Dear colleague,

A global fit of spectra from a two-step sequence A → B → C can be repeated with the two rate constants exchanged. The fitted curves stay the same, and the spectrum assigned to B changes. Below I derive the rule for that change, show that no third solution exists under the stated premises, and work out what non-negative spectra can decide. The example is the stepwise aquation of a dichloro cobalt(III) ammine complex.

1. Premises and conventions

A is the dichloro complex, B the aquachloro complex and C the diaqua complex:

[Co(NH₃)₄Cl₂]⁺ + H₂O → [Co(NH₃)₄(H₂O)Cl]²⁺ + Cl⁻
[Co(NH₃)₄(H₂O)Cl]²⁺ + H₂O → [Co(NH₃)₄(H₂O)₂]³⁺ + Cl⁻

I take both steps as irreversible and the concentration of water as constant. The steps then have first-order rate constants k₁ and k₂, which are positive and different. At t = 0 the cobalt is present as A alone, at the known concentration c₀. Temperature is constant.

The absorbance D is decadic, the path length ℓ is known, and the Beer–Lambert law holds with additive contributions:

D(λ,t) = ℓ [ε_A(λ) A(t) + ε_B(λ) B(t) + ε_C(λ) C(t)].

Here A(t), B(t) and C(t) are concentrations, and the ε are molar absorption coefficients that do not depend on time. The fit may choose ε_B freely at each wavelength λ. I drop λ where no confusion arises.

2. The concentrations

The rate equations are

dA/dt = −k₁A, dB/dt = k₁A − k₂B, dC/dt = k₂B.

The first gives A = c₀ exp(−k₁t). Multiplying the second by exp(k₂t) turns it into

d[B exp(k₂t)]/dt = k₁c₀ exp[(k₂ − k₁)t].

Integration from 0 to t with B(0) = 0, followed by division by exp(k₂t), gives

B = c₀ k₁/(k₂ − k₁) · [exp(−k₁t) − exp(−k₂t)].

The three rate equations add up to zero, so C = c₀ − A − B.

3. What the data contain

Insert these concentrations into the Beer–Lambert law, replace C by c₀ − A − B, and collect equal exponentials:

D/(ℓc₀) = S₀ + S₁ exp(−k₁t) + S₂ exp(−k₂t),

S₀ = ε_C,
S₁ = ε_A − ε_C + k₁(ε_B − ε_C)/(k₂ − k₁),
S₂ = k₁(ε_B − ε_C)/(k₁ − k₂).

S₁ and S₂ are the decay-associated spectra, and S₀ is the final spectrum. The terms with ε_B cancel in the sum S₁ + S₂, which leaves

S₁ + S₂ = ε_A − ε_C.

4. Which rate constants can fit

Suppose that a second description of the same type, with primed parameters and k₁′ ≠ k₂′, gives the same D at all wavelengths and throughout some time interval. Suppose also that neither S₁ nor S₂ vanishes at all wavelengths.

Exponentials with different exponents are linearly independent. To see this, let the sum of n terms a_j exp(−κ_j t) vanish on an interval, with all κ_j different. Its derivatives of order m = 0, 1, …, n − 1 vanish too, so

Σ_j (−κ_j)^m [a_j exp(−κ_j t)] = 0.

At a fixed t these are n linear equations for the n brackets. Their matrix is a Vandermonde matrix, whose determinant is nonzero because the κ_j differ. All brackets vanish, and so do all a_j. A constant is the case κ = 0.

Now subtract the two expressions for D/(ℓc₀). If k₁ were neither k₁′ nor k₂′, the term S₁ exp(−k₁t) would have no partner, and S₁ would have to vanish at every wavelength. This contradicts the premise. The same argument holds for k₂. The pair (k₁′, k₂′) is therefore either (k₁, k₂) or (k₂, k₁).

In the first case the spectra are unchanged: S₀ gives ε_C, the sum S₀ + S₁ + S₂ gives ε_A, and S₂ gives ε_B. The second case remains to be solved.

5. The exchanged solution

Put k₁′ = k₂ and k₂′ = k₁. Equal exponentials must have equal coefficients, so

S₀′ = S₀, S₁′ = S₂, S₂′ = S₁.

The first condition gives ε_C′ = ε_C. Adding all three gives ε_A′ = ε_A. For the third, write S₂′ with the exchanged constants:

k₂(ε_B′ − ε_C)/(k₂ − k₁) = ε_A − ε_C + k₁(ε_B − ε_C)/(k₂ − k₁).

Multiply by (k₂ − k₁)/k₂:

ε_B′ − ε_C = (1 − k₁/k₂)(ε_A − ε_C) + (k₁/k₂)(ε_B − ε_C).

On the right the terms in ε_C add up to −ε_C, which cancels the one on the left. The result is

ε_B′ = ε_A + (k₁/k₂)(ε_B − ε_A).

The condition S₁′ = S₂ is then met as well, because S₁′ + S₂′ and S₁ + S₂ both equal ε_A − ε_C. In this formula k₁ and k₂ are the constants of the original description. Applying the rule again, with the ratio inverted, returns ε_B.

6. The same result seen through the concentrations

Exchanging the constants in the formula for B gives

B′ = (k₂/k₁) B.

The intermediate keeps the shape of its time course and changes its amount. The product is

C = c₀ {1 − [k₂ exp(−k₁t) − k₁ exp(−k₂t)]/(k₂ − k₁)}.

Exchange reverses the sign of both the numerator and the denominator of the fraction, so C′ = C. Conservation of cobalt then requires A′ = A + (1 − k₂/k₁)B. Therefore

ε_A A′ + ε_B′ B′ = ε_A A + [ε_A(1 − k₂/k₁) + (k₂/k₁)ε_B′] B,

and the result of section 5 makes the square bracket equal to ε_B. The absorbance is unchanged at every time and wavelength.

Three consequences follow. First, the residuals of the two fits agree point by point, so a criterion built from the residuals alone cannot rank them, whatever the noise. Second, knowing ε_A, ε_C or the time course of C does not help, since all three are common to both solutions. Third, the initial slope is

dD/dt at t = 0: ℓc₀k₁(ε_B − ε_A).

It fixes the product k₁(ε_B − ε_A), and the exchange leaves this product unchanged.

7. What non-negativity decides

Call the larger constant k_f and the smaller k_s. Let ε_F be the intermediate spectrum if the fast step comes first, and ε_S the one if the slow step comes first. The rule reads

ε_S = ε_A + (k_f/k_s)(ε_F − ε_A),
ε_F = (1 − k_s/k_f) ε_A + (k_s/k_f) ε_S.

Require all molar absorption coefficients to be non-negative. In the second line both weights are positive. If ε_A and ε_S are non-negative, then so is ε_F. Non-negativity therefore cannot reject the fast-first order while it accepts the slow-first one.

The converse rejection is possible. From the first line, ε_S is negative where

ε_F < (1 − k_s/k_f) ε_A.

One such wavelength excludes the slow-first order. If there is none, and ε_F is non-negative, both orders pass and other information is needed. An independent value of ε_B suffices at any wavelength where ε_F ≠ ε_A, because there the two candidates differ by

ε_S − ε_F = (k_f/k_s − 1)(ε_F − ε_A).

A count of free chloride also suffices. Suppose that none is present at t = 0 and that the two steps are its sole source, with no loss. Each B then stands for one released chloride and each C for two, so the free chloride concentration is B + 2C. Since C is common to both orders and B is not, this quantity distinguishes them at any t > 0.

8. Numerical illustration

Take a model dichloro cobalt(III) ammine complex with assumed rate constants k_f = 2 × 10⁻³ s⁻¹ and k_s = 5 × 10⁻⁴ s⁻¹, so that k_f/k_s = 4.0. The initial concentration is c₀ = 10 mol m⁻³ and the path length is 1 cm. At two observation wavelengths, the fast-first description has these assumed coefficients, in m² mol⁻¹:

Wavelength 1: ε_A = 4, ε_F = 2.5, ε_C = 1.5
Wavelength 2: ε_A = 2, ε_F = 3, ε_C = 4

The exchange rule gives the slow-first intermediate:

Wavelength 1: ε_S = −2.00 m² mol⁻¹
Wavelength 2: ε_S = 6.00 m² mol⁻¹

At t = 1000 s the fractions of cobalt present as A, B and C are:

Fast first: 0.135, 0.628, 0.236
Slow first: 0.607, 0.157, 0.236

The absorbances at that time are:

Wavelength 1: 0.2467 for fast first, 0.2467 for slow first
Wavelength 2: 0.3101 for fast first, 0.3101 for slow first

The absorbances agree although the populations of A and B differ. Wavelength 2 leaves the order open, since both intermediate coefficients are positive there. At wavelength 1 the ratio ε_F/ε_A is 0.625, below the threshold 1 − k_s/k_f = 0.750, and ε_S is negative. This excludes the slow-first order for the model complex.

The chloride count gives a separate test. At the same time the free chloride concentration would be 11.0 mol m⁻³ for fast first and 6.30 mol m⁻³ for slow first, so a chloride reading that resolves this difference settles the order even if wavelength 2 is the only one recorded.

The fast-first order gives more free chloride than the slow-first order at every t > 0, whereas the concentration of C is the same for both. The curves show these concentrations against time for k_f = 2 × 10⁻³ s⁻¹, k_s = 5 × 10⁻⁴ s⁻¹ and c₀ = 10 mol m⁻³. The gap between the two chloride curves opens from zero, passes through a maximum and narrows again as both approach 2c₀.

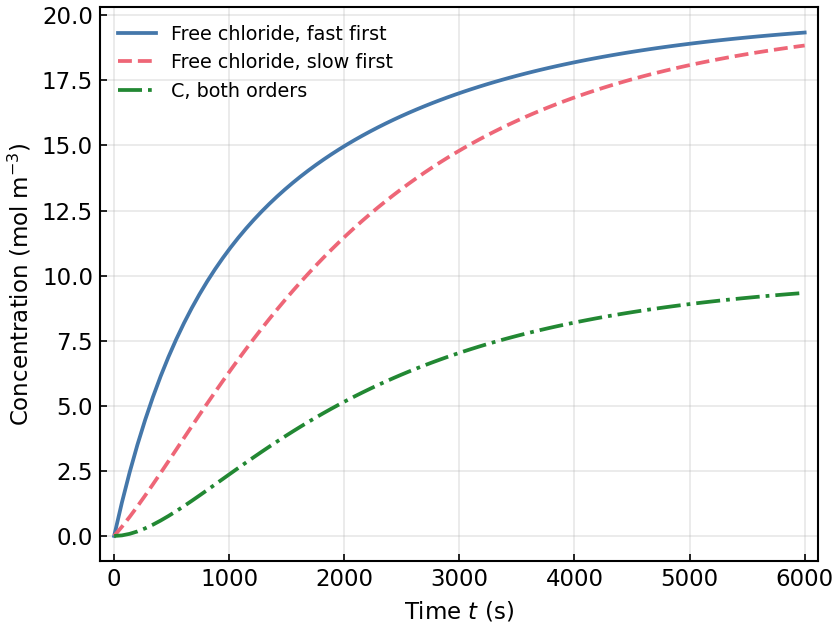

